# Prediction: a mirror with half the tungsten density

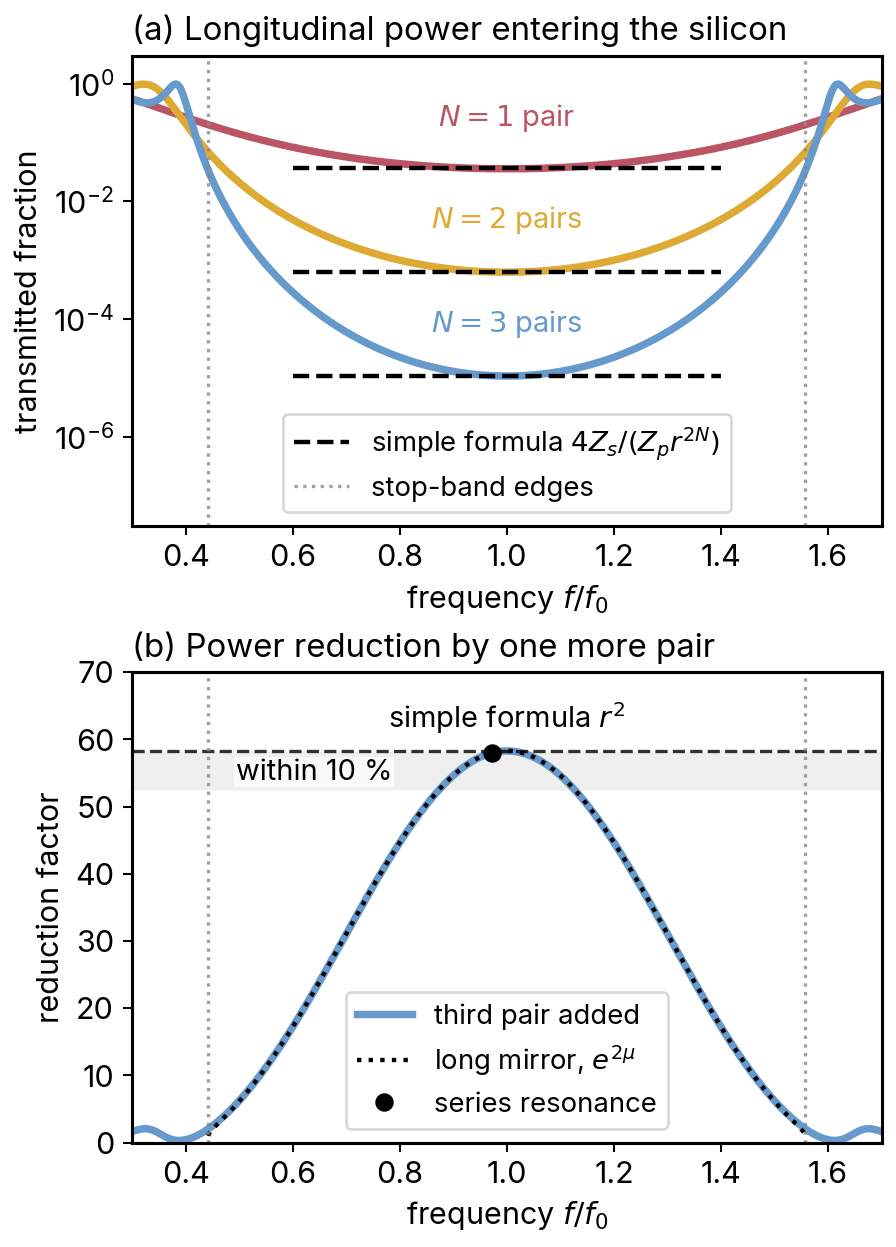

The figure follows longitudinal sound from an aluminium nitride plate into silicon through $N$ pairs of silicon dioxide and tungsten layers. Each layer is a quarter wavelength thick at frequency $f_0$. The calculation treats plane waves in lossless layers.

**The change.** Replace tungsten by an imaginary material with half the density and the same sound speed. The layer thicknesses stay as they are, but the impedance ratio $r$ of heavy to light layer is halved.

**Prediction 1: the mirror loses about one pair's worth of isolation.** The dashed lines in panel (a), which match the minima at the centre, scale as $r^{-2N}$. For three pairs that is $r^{-6}$, so halving $r$ lets through $2^6=64$ times more power. Compare 64 with the peak height in panel (b), which is the factor that separates the blue and yellow minima in panel (a). The two numbers are close, so the new three-pair curve should bottom out almost on the dashed line that now marks two pairs.

**Prediction 2: the simple formula keeps most of its range.** In panel (b), follow the blue curve down from its peak to the lower edge of the grey band. It leaves the band about $0.13f_0$ from the centre on either side. Between $0.87f_0$ and $1.13f_0$, then, $r^2$ gives the effect of the third pair to within 10 %.

With the lighter material the peak drops to a quarter of its height, yet the 10 % range should shrink only to $0.89$–$1.11f_0$. The reason is that, for large $r$, the reduction by one more pair approaches

$$r^2\sin^4\!\left(\frac{\pi f}{2f_0}\right).$$

The contrast sets the height, while the sine, which comes from the layer thickness, sets the fractional fall away from the centre. Even unlimited contrast would widen the range only to about $\pm0.15f_0$.

**Prediction 3: the stop band narrows much more.** Its edges lie at a distance

$$w f_0=\frac{2f_0}{\pi}\arcsin\frac{r-1}{r+1}$$

from the centre. The dotted vertical lines should move inwards to about $0.60f_0$ and $1.40f_0$. At $0.5f_0$, where the blue curve in panel (a) now falls steeply, extra pairs would no longer give exponential isolation.

**Using the result.** For a resonator working within a tenth of $f_0$ from the mirror's centre, $r^2$ for each pair after the first is good enough with either material. The black dot, a resonator's series resonance, lies well inside both ranges. Near the band edges the full curve is needed. All of this concerns longitudinal leakage alone: shear waves and absorption in the layers can limit a real device long before the third pair pays off.